The Bond method: error budget, limits and scaling

1. Premises and dimensionless groups

The Bond method obtains a lattice parameter from the rotation of a crystal between two reflecting positions. Take a cubic crystal of lattice parameter a, cut parallel to (001), and its 00l reflection with spacing d = a/l. This is the symmetric Bragg case. The X-rays have one wavelength λ, scattering is kinematic, and absorption is left out. The crystal refracts as a gas of free electrons of density nₑ, with index n given by

n² = 1 − 2δ,  δ = rₑnₑλ²/(2π),

where rₑ is the classical electron radius. The crystal intercepts the whole beam and the detector accepts all reflected rays. A peak position is the centroid of the rocking curve, with fixed ray weights that are the same in both settings. Angles are in radians unless marked.

The three lengths λ, d and (rₑnₑ)^(−1/2) form two independent ratios:

s = λ/(2d) = sin θ₀,
q = 2δ/s² = (d/d_c)², with d_c = √[π/(4rₑnₑ)].

The remaining variables are angles: the tilt Δ of the plane normal, the axial inclination φ of a ray, and the error ε of the measured angle. The fractional error E = a_obs/a − 1 of the observed lattice parameter is therefore a function of s, q, Δ, φ and ε.

2. Two settings remove zero and eccentricity

Let z be the rotation axis and ω the scale reading, with unknown zero ω₀. The unit vector toward the source is (cos φ, 0, sin φ). The plane normal is (cos Δ cos ψ, cos Δ sin ψ, sin Δ), with ψ = ω − ω₀. Their scalar product is the sine of the glancing angle. Reflection occurs at a glancing angle θ_g, so with S = sin θ_g,

S = cos Δ cos φ cos ψ + sin Δ sin φ.  (1)

The two solutions are ω₁ = ω₀ + ψ and ω₂ = ω₀ − ψ. Measure their separation through the position in which the normal faces the source, and define

θ = 90° − |ω₁ − ω₂|/2,  d_obs = λ/(2 sin θ),  a_obs = l·d_obs.  (2)

Then sin θ = cos ψ, and ω₀ has dropped out. An in-plane deviation of a ray acts as a change of ω₀ and cancels too. Equation (1) contains directions and no positions, so displacing the crystal from the axis leaves both readings unchanged.

3. Refraction

Set Δ = φ = 0, so that θ = θ_g. With k = 2π/λ, the tangential wave-vector component k cos θ_g is conserved at the surface. The Bragg condition on the normal component inside is k√(n² − cos²θ_g) = π/d. Hence

S² = s² + 2δ = s²(1 + q),  d_obs = d/√(1 + q).  (3)

Since S cannot exceed 1, the reflection requires λ ≤ 2d/√(1 + q). Solving for d gives

d = d_obs(1 − 2δ/sin²θ)^(−1/2) = d_obs[1 + δ/sin²θ + 3δ²/(2 sin⁴θ) + …].

For q ≪ 1, E = −q/2 + 3q²/8 + …. With N electrons per cubic cell, q = 4rₑN/(πal²). This bias is independent of wavelength and falls as 1/l².

For q ≫ 1, meaning a long period at the same electron density, d_obs = d_c[1 − 1/(2q) + …]. The observed spacing saturates at d_c and loses its dependence on d. The crossover lies at d = d_c.

4. Tilt and axial divergence

Equations (1) to (3) give, for one ray,

a_obs/a = cos Δ cos φ / {√(1 + q) [1 − (sin Δ sin φ)/S]}.  (4)

For φ = 0 the tilt contributes the factor cos Δ = 1 − Δ²/2 + Δ⁴/24 − …. Either sign of tilt lowers the apparent spacing.

For small Δ and φ, write sin θ = S(1 + u), where to second order

u = (Δ² + φ²)/2 − Δφ/S.

Inverting the sine gives θ − θ_g = u tan θ_g + (u²/2) tan³θ_g + …. When |u| tan²θ_g ≪ 1, the centroid thus follows the mean of u. For rays with mean inclination φ₀ and variance σ_φ², the geometric error is

E_geo = −(Δ² + φ₀² + σ_φ²)/2 + Δφ₀/S.  (5)

A centred beam lowers the apparent spacing by the fraction σ_φ²/2, half its mean square inclination. Divergence outweighs tilt when σ_φ > |Δ|. Two uniformly filled slits of height h, a distance L ≫ h apart, each contribute a height variance h²/12, so σ_φ² = h²/(6L²).

The cross term is the same in both settings and survives in (2). Adjusting the tilt to maximise a_obs gives Δ = φ₀/S and leaves E_geo = (φ₀²/2) cot²θ_g − σ_φ²/2. A high Bragg angle therefore suppresses the effect of beam inclination, while the divergence term stays.

At large misalignment the reflection disappears. The right side of (1) is at most cos(Δ − φ), so there is no solution for |Δ − φ| > 90° − θ_g.

5. Angle error

With the other errors set to zero, θ = θ₀ + ε gives

E = sin θ₀/sin(θ₀ + ε) − 1 = −ε cot θ₀ + ε²(cot²θ₀ + 1/2) + ….  (6)

At low angles, with |ε| ≪ θ₀ ≪ 1, the sensitivity is cot θ₀ = 1/θ₀ − θ₀/3 + …. Near back-reflection, with η = π/2 − θ₀ ≪ 1, it is η + η³/3 + …. There E ≈ −εη + ε²/2, and the quadratic term takes over when η < |ε|/2.

For a centred beam, with q, u and ε small enough that each expansion stops at its first term, the budget is

E = −ε cot θ₀ − q/2 − Δ²/2 − σ_φ²/2.  (7)

By (2), a fractional error in the value used for λ adds directly to E.

6. Numbers for a GaAs model

Take a zinc-blende model of GaAs with an assumed a = 0.565 nm. Four Ga and four As atoms give N = 256. All results below belong to this model. At a wavelength of 0.1392 nm, δ = 1.23 × 10⁻⁵ and d_c = 14.0 nm, so 004 and 008 both have q ≪ 1. The 008 reflection exists up to λ = 0.1412 nm.

Assume a tilt of 0.5 mrad and a centred beam, with assumed slits of h = 2 mm and L = 400 mm. Biases are in parts per million (ppm).

| Quantity | 004 | 008 |
|---|---|---|
| θ₀ (degrees) | 29.52 | 80.23 |
| cot θ₀ | 1.77 | 0.172 |
| Refraction (ppm) | -50.802 | -12.701 |
| Tilt (ppm) | -0.125 | -0.125 |
| Divergence (ppm) | -2.083 | -2.083 |
| Sum (ppm) | -53.0 | -14.9 |

Averaging θ from the unexpanded equation (1) over the slit distribution gives -14.9 ppm for 008. Refraction is the largest bias in both columns. Tilt would equal it at Δ = √q, which is 5.04 mrad for 008.

7. Resolving a stoichiometry shift

Let As occupy a fraction x of the Ga sites, and let the lattice expand by the fraction βx, with an assumed β = 0.02. For x = 0.0002 the strain is 4.0 ppm. By (2), the separation |ω₁ − ω₂| grows by 2βx tan θ₀, or 46.4 µrad for 008.

Compare this sample with a stoichiometric one on the same instrument. The wavelength and divergence errors cancel to first order. Each substitution adds two electrons, so N grows by 8x and the refraction term q/2 changes by (q/2)(8/N − β)x. For 008 this is 7.1 × 10⁻⁶ of the signal and is dropped.

Assume independent Gaussian errors of zero mean, with standard deviations independent of θ₀:

• Each reading has σ_ω = 5 µrad. Each of the four readings enters with weight (cot θ₀)/2, giving a variance σ_ω² cot²θ₀.
• Each sample temperature has σ_T = 0.05 K. With an assumed expansion coefficient α = 6 ppm/K, the variance is 2α²σ_T².
• Each mounting has a tilt with σ_Δ = 0.5 mrad. The variance of Δ²/2 is σ_Δ⁴/2, so the pair gives σ_Δ⁴.

The measured strain therefore has the standard deviation

σ = √(σ_ω² cot²θ₀ + F²),  F² = 2α²σ_T² + σ_Δ⁴.  (8)

Define r = σ_ω cot θ₀/F. For r ≫ 1 the readings dominate, and σ ≈ σ_ω cot θ₀ [1 + 1/(2r²)]. For r ≪ 1 temperature and mounting set a floor, and σ ≈ F(1 + r²/2). Here F = 0.49 ppm, and the crossover tan θ₀ = σ_ω/F lies at 84.4°.

The 004 reflection has r = 17.9 and σ = 8.8 ppm, which exceeds the signal. The 008 reflection has r = 1.75 and σ = 0.99 ppm, so the signal is 4.0 standard deviations. One standard deviation on 008 corresponds to x = σ/β = 5.0 × 10⁻⁵, or 4x/a³ = 1.1 × 10¹⁸ substituted sites per cm³. Raising the Bragg angle further can lower σ by at most a factor of 2.0. An unrecognised temperature difference of βx/α = 0.67 K between the samples would imitate the whole stoichiometry shift.

The plot below shows σ from (8) against the Bragg angle, together with its two parts, for fixed σ_ω = 5 µrad and F = 0.49 ppm. The total follows the reading term σ_ω cot θ₀ over most of the range and falls below the signal of 4.0 ppm between the 004 and 008 reflections. Beyond the crossover at 84.4°, the reading term keeps falling while σ levels off at the floor set by temperature and mounting.

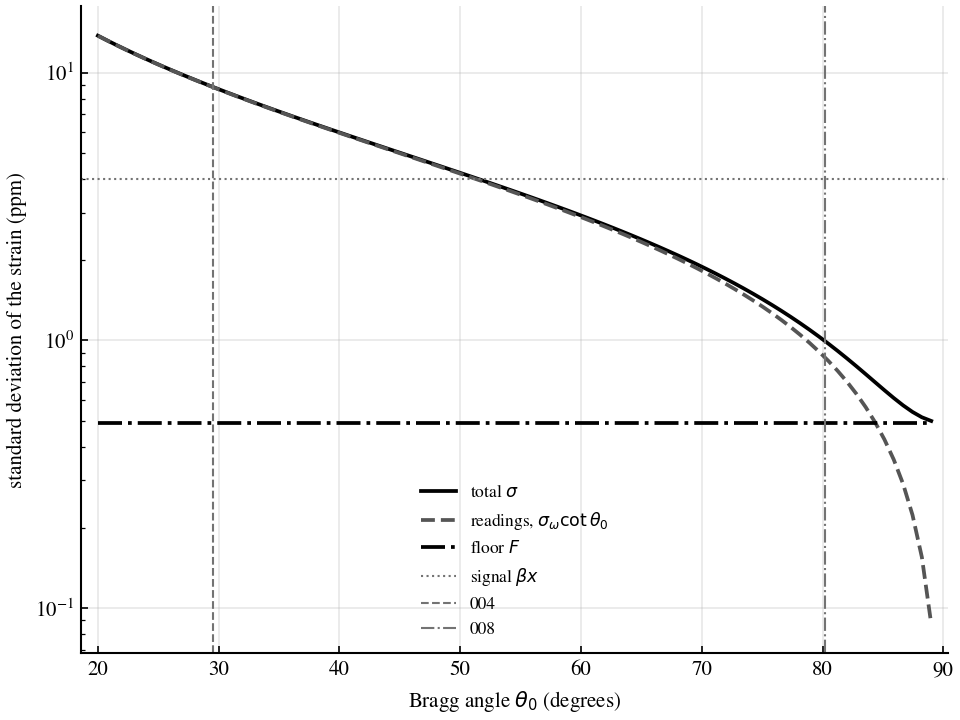

